\section*{Charge of a metal residue in a plasma: inversion of a stored record}

\subsection*{1. Problem}

A metal residue, a square of side 10 nm, lies on SiO$_2$ in a feature under plasma etching. Ions add charge to it and electrons remove charge. A stochastic calculation follows this exchange. Its input file is withheld; its summary output is given. Find the capacitance $C$ of the residue, the electron temperature $T$ and the ion arrival rate $G$, with their errors.

The data are made for this exercise and rounded to the digits shown. The first three summaries come from 1000000 independent runs, each read once in the steady state. The ion count comes from one further run, independent of the others.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
Mean voltage below the floating value, $\mu=-\overline V$ & 80.6 mV \\
Standard deviation of the voltage, $s$ & 0.6930 V \\
Fraction of runs found at zero excess charge, $p$ & 0.0914 \\
Ions collected in the further run, $N_+$ & 20130 \\
Duration of the ion count, $t$ & 2.00 s
\end{tabular}
\end{center}

The individual voltages are not stored, so the voltage step between charge states cannot be read off directly.

\subsection*{2. Model and conventions}

\begin{itemize}
\item $e>0$ is the elementary charge. $T$ is in volts: $T=k_{\mathrm B}T_{\mathrm{abs}}/e$.
\item $V$ is measured from the continuous floating value, the voltage at which the ion and electron arrival rates are equal.
\item The charge at $V=0$ is a whole number of elementary charges. The excess charge is $ne$ with integer $n$, and $C$ is constant:
\begin{equation}
V=nu,\qquad u=\frac eC .
\end{equation}
\item Ions are singly charged and arrive independently at the constant rate $G$. Each arrival changes $n$ to $n+1$.
\item Electrons are Maxwellian and retarded in all states considered. Their arrival rate is set by the voltage before the arrival. Each arrival changes $n$ to $n-1$.
\item Leakage through the oxide, electron emission and fluctuations of the plasma are left out of the model.
\end{itemize}

The electron rate in state $n$ is therefore
\begin{equation}
R_-(n)=G\,e^{an},\qquad a=\frac uT=\frac{e}{CT}.
\label{rates}
\end{equation}

\subsection*{3. Steady distribution}

Let $P_n$ be the steady probability of state $n$. The net probability current between $n$ and $n+1$ is
\begin{equation}
J=G\left[P_n-e^{a(n+1)}P_{n+1}\right].
\end{equation}
In the steady state $J$ does not depend on $n$. For $n\to-\infty$ both terms vanish, since $P_n\to0$ and the exponential tends to zero. Hence $J=0$ and
\begin{equation}
\frac{P_{n+1}}{P_n}=e^{-a(n+1)} .
\end{equation}
Multiplying these ratios up from $n=0$, and down for negative $n$, gives
\begin{equation}
P_n=\frac{e^{-an(n+1)/2}}{\sum_m e^{-am(m+1)/2}} .
\label{law}
\end{equation}
This is a Gaussian sampled at the integers. $G$ has cancelled: the steady voltages carry information on $C$ and $T$ but none on $G$, which is why the ion count is needed.

\subsection*{4. Half-charge offset}

The product $n(n+1)$ is unchanged under $n\to-1-n$. Hence $P_n=P_{-1-n}$, and
\begin{equation}
\langle n\rangle=\langle -1-n\rangle
\quad\Rightarrow\quad
\langle n\rangle=-\frac12,\qquad
\langle V\rangle=-\frac{e}{2C}.
\label{offset}
\end{equation}
No expansion in $a$ was used.

The currents nevertheless balance. From \eqref{law}, $e^{an}P_n=P_{n-1}$, so
\begin{equation}
\langle e^{an}\rangle=\sum_nP_{n-1}=1 .
\end{equation}
The exponential is convex and $n$ fluctuates, so $e^{a\langle n\rangle}<\langle e^{an}\rangle=1$. The mean charge number must be negative for the mean electron rate to equal $G$.

The offset depends on the rate rule. Were the electron rate set by the voltage midway through the jump, it would be $Ge^{a(n-1/2)}$. The ratio $P_{n+1}/P_n$ would become $e^{-a(n+1/2)}$, the distribution would be proportional to $e^{-an^2/2}$, and the mean would be zero. The recorded mean differs from zero by 116 of its standard errors $s/\sqrt N$, where $N$ is the number of runs. The record therefore speaks against the midpoint rule.

\subsection*{5. Width and zero-charge fraction}

Set $k=n+\tfrac12$, so that $n(n+1)=k^2-\tfrac14$. The sum over half-integers follows from Poisson summation:
\begin{equation}
Z(a)=\sum_{k\in\mathbb Z+1/2}e^{-ak^2/2}
=\sqrt{\frac{2\pi}{a}}\left[1+2\sum_{j=1}^{\infty}(-1)^je^{-2\pi^2j^2/a}\right].
\label{poisson}
\end{equation}
The moments are
\begin{equation}
\langle k^2\rangle=-\frac{2Z'}{Z},\qquad
\langle k^4\rangle=\frac{4Z''}{Z}.
\end{equation}
For $a<1$ the $j=1$ term in the bracket and its first two derivatives are bounded in size by
\begin{equation}
D=2\left(\frac{2\pi^2}{a^2}\right)^2e^{-2\pi^2/a}.
\end{equation}
Later terms have $2\pi^2j^2$ in place of $2\pi^2$ and smaller bounds. At the value of $a$ found below, $-\log_{10}D$ is 153. The bracket is therefore set to one, which leaves
\begin{equation}
\langle k^2\rangle=\frac1a,\qquad
\langle k^4\rangle=\frac3{a^2},\qquad
P_0=\frac{e^{-a/8}}{Z}=\sqrt{\frac{a}{2\pi}}\;e^{-a/8}.
\label{moments}
\end{equation}
In voltage units the variance is
\begin{equation}
s^2=\frac{u^2}{a}=uT=\frac{eT}{C}.
\label{variance}
\end{equation}
The width alone fixes the ratio $T/C$. A second datum is needed to separate the two parameters. The record has two such data, $\mu$ and $p$.

\subsection*{6. Two inversions}

\textbf{Route A: offset and width.} Equation \eqref{offset} gives $u=2\mu$. With \eqref{variance},
\begin{equation}
C_A=\frac{e}{2\mu},\qquad
T_A=\frac{s^2}{2\mu}.
\label{routeA}
\end{equation}

\textbf{Route B: zero-charge fraction and width.} Squaring $P_0=p$ in \eqref{moments} and rearranging,
\begin{equation}
-\frac a4\,e^{-a/4}=-\frac{\pi p^2}{2}
\quad\Rightarrow\quad
a=-4\,W_0\!\left(-\frac{\pi p^2}{2}\right),
\label{lambert}
\end{equation}
where $W_0$ is the principal Lambert function, the branch with $a<4$. There is no second solution of the full law: in
\begin{equation}
\frac1{P_0}=\sum_n e^{-an(n+1)/2}
\end{equation}
no term grows with $a$ and all but two fall, so $P_0$ rises strictly with $a$. Then
\begin{equation}
u_B=s\sqrt a,\qquad
C_B=\frac e{u_B},\qquad
T_B=\frac{s^2}{u_B}.
\label{routeB}
\end{equation}
Route B makes no use of the mean voltage. It yields $a=$ 0.0532 and $u_B=$ 160 mV.

\subsection*{7. Sampling errors}

\textbf{Covariances of the data.} Write small relative errors as
\begin{equation}
x=\frac{\delta\mu}{\mu},\qquad
y=\frac{\delta(s^2)}{s^2},\qquad
z=\frac{\delta p}{p}.
\end{equation}
The runs are independent. To leading order in $1/N$, the covariance of two summaries is $1/N$ times the covariance of the single-run quantities $k$, $k^2-1/a$ and the indicator of $n=0$. Three points enter:
\begin{itemize}
\item The law is even in $k$, so $\langle k^3\rangle=0$, and the errors of mean and variance are uncorrelated.
\item $\langle k^4\rangle-\langle k^2\rangle^2=2/a^2$.
\item The state $n=0$ has $k=\tfrac12$. Its indicator has covariance $p/2$ with $k$ and $p(\tfrac14-1/a)$ with $k^2$.
\end{itemize}
Since $\langle n\rangle=-\tfrac12$, the relative error of the mean is $x=-2\,\delta\overline n$. With $b=1-a/4$, the covariance matrix of $(x,y,z)$ is
\begin{equation}
K=\frac1N
\begin{pmatrix}
4/a & 0 & -1\\
0 & 2 & -b\\
-1 & -b & (1-p)/p
\end{pmatrix}.
\label{cov}
\end{equation}

\textbf{Route A.} From \eqref{routeA}, $\delta\ln C_A=-x$ and $\delta\ln T_A=y-x$. Hence
\begin{equation}
\operatorname{var}(\ln C_A)=\frac{4}{aN},\qquad
\operatorname{var}(\ln T_A)=\frac1N\left(\frac4a+2\right).
\label{errA}
\end{equation}
The factor $4/a$ is the squared ratio of the width $u/\sqrt a$ to the offset $u/2$: a small offset is sought under a wide distribution.

\textbf{Route B.} Differentiating $\ln P_0=\tfrac12\ln(a/2\pi)-a/8$ gives $z=(b/2)\,\delta\ln a$. Therefore
\begin{equation}
\delta\ln u_B=\frac y2+\frac zb,\qquad
\delta\ln C_B=-\frac y2-\frac zb,\qquad
\delta\ln T_B=\frac y2-\frac zb .
\end{equation}
With \eqref{cov},
\begin{equation}
\operatorname{var}(\ln C_B)=\frac1N\left[\frac{1-p}{pb^2}-\frac12\right],\qquad
\operatorname{var}(\ln T_B)=\frac1N\left[\frac{1-p}{pb^2}+\frac32\right].
\label{errB}
\end{equation}
The covariance $-b$ between $y$ and $z$ lowers the first variance and raises the second. Treating width and zero-charge fraction as independent data would give both the same error.

\textbf{Ratio.} In both routes $T/C=s^2/e$, with relative standard error $\sqrt{2/N}$, or 0.141 \%. 

\subsection*{8. Rounding errors}

Let $h_\mu$, $h_s$, $h_p$ be half a unit of the last digit shown. To first order, rounding shifts the results by at most
\begin{align}
|\delta\ln C_A|&\le\frac{h_\mu}{\mu}, &
|\delta\ln T_A|&\le\frac{2h_s}{s}+\frac{h_\mu}{\mu},\\
|\delta\ln C_B|&\le\frac{h_s}{s}+\frac{h_p}{pb}, &
|\delta\ln T_B|&\le\frac{h_s}{s}+\frac{h_p}{pb}.
\end{align}
These are bounds, not standard errors, and are listed separately.

\subsection*{9. Values of $C$ and $T$}

The variances are evaluated at the $a$ of route B.

\begin{center}
\begin{tabular}{llll}
Parameter & Value & Standard error & Rounding bound \\ \hline
$C_A$ & 0.994 aF & 0.87 \% & 0.062 \% \\
$T_A$ & 2.98 V & 0.88 \% & 0.076 \% \\
$C_B$ & 1.00 aF & 0.31 \% & 0.063 \% \\
$T_B$ & 3.00 V & 0.34 \% & 0.063 \%
\end{tabular}
\end{center}

Route B has the smaller standard errors for both parameters, and its values are adopted. By \eqref{errA} and \eqref{errB}, a relative standard error of 1 \% in $C$ takes 752 thousand runs by route A and 97.1 thousand by route B.

Route A needs more runs than route B over the whole range shown, and its lead in cost grows as $a$ falls. The curves give the number of runs for a fixed relative standard error of 1 \% in $C$ as a function of $a=e/(CT)$, from \eqref{errA} and \eqref{errB} with $p=P_0$ from \eqref{moments}. The vertical line marks the value of $a$ found from the record.

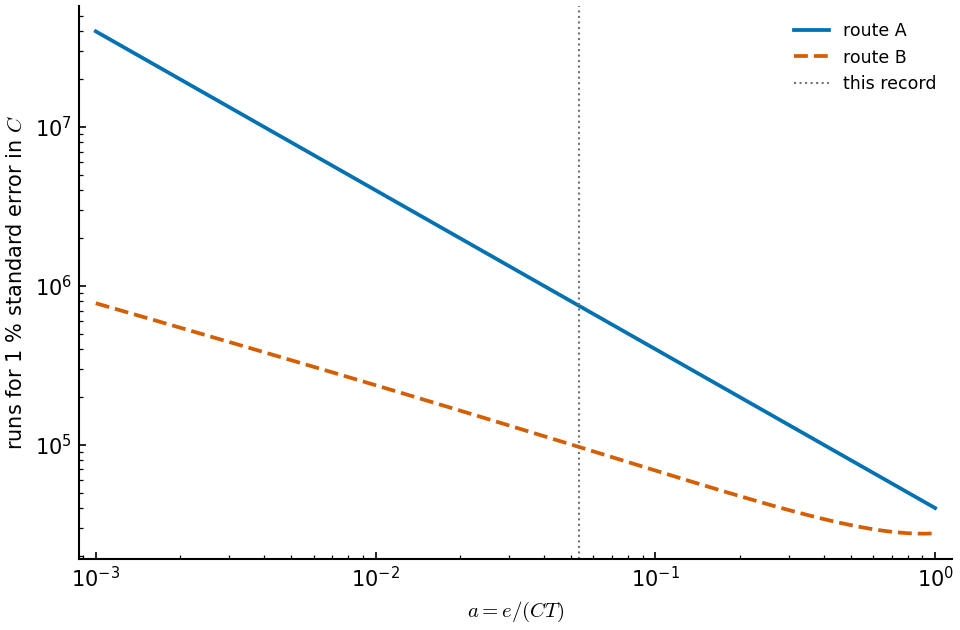

\subsection*{10. Test of the offset}

Route B supplies a voltage step that does not rest on the mean. The half-charge offset then predicts
\begin{equation}
\rho=\frac{2\mu}{u_B}=1 .
\end{equation}
The two steps share the same runs, so their covariance must be kept. From $\delta\ln\rho=x-y/2-z/b$ and \eqref{cov},
\begin{equation}
\operatorname{var}(\ln\rho)=\frac1N\left[\frac4a+\frac{1-p}{pb^2}-\frac12+\frac2b\right].
\label{rho}
\end{equation}
The record gives $\rho=$ 1.0086 with standard error 0.0093. The deviation from one is smaller than the standard error: the data agree with an offset of half a charge.

The same comparison limits an error in the voltage reference. Let the assumed floating value lie above the true one by $\delta_0$. Each recorded voltage is then too low by $\delta_0$, so $\mu$ is too large by $\delta_0$, while $s$ and the count of runs at $n=0$ are unaffected. If the rate law \eqref{rates} holds,
\begin{equation}
\delta_0=\mu-\frac{u_B}{2}.
\end{equation}
This is 0.69 mV with standard error 0.75 mV. Route A would carry such a shift into $C_A$ as a relative error $-\delta_0/\mu$ to first order, which no increase of $N$ removes. Route B is free of it.

\subsection*{11. Ion rate}

Ion arrivals do not depend on $n$, so $N_+$ is Poisson distributed with mean $Gt$. Hence
\begin{equation}
G=\frac{N_+}{t},\qquad
\frac{\delta G}{G}=\frac1{\sqrt{N_+}} .
\end{equation}
The result is $G=$ 10.1 per millisecond with a relative standard error of 0.70 \%. If the top face alone collects ions, the ion flux is $G$ divided by its area, 101 ions per nm$^2$ and second, with the same relative error.

Counting the electrons as well brings no factor $1/\sqrt2$. Charge conservation gives the electron count
\begin{equation}
N_-=N_++n(0)-n(t).
\end{equation}
The end-point term has a variance of at most $4/a$ in the steady state, whatever the duration, while the variance of $N_+$ grows as $Gt$. The estimate $(N_++N_-)/(2t)$ therefore has the same leading relative error $1/\sqrt{Gt}$ as $N_+/t$.

\subsection*{12. Answer}

The record yields
\begin{itemize}
\item $C=$ 1.00 aF, standard error 0.0031 aF;
\item $T=$ 3.00 V, standard error 0.010 V;
\item $G=$ 10.1 per millisecond, standard error 0.071 per millisecond.
\end{itemize}
They hold for the model of section 2, with the sampling errors taken to first order.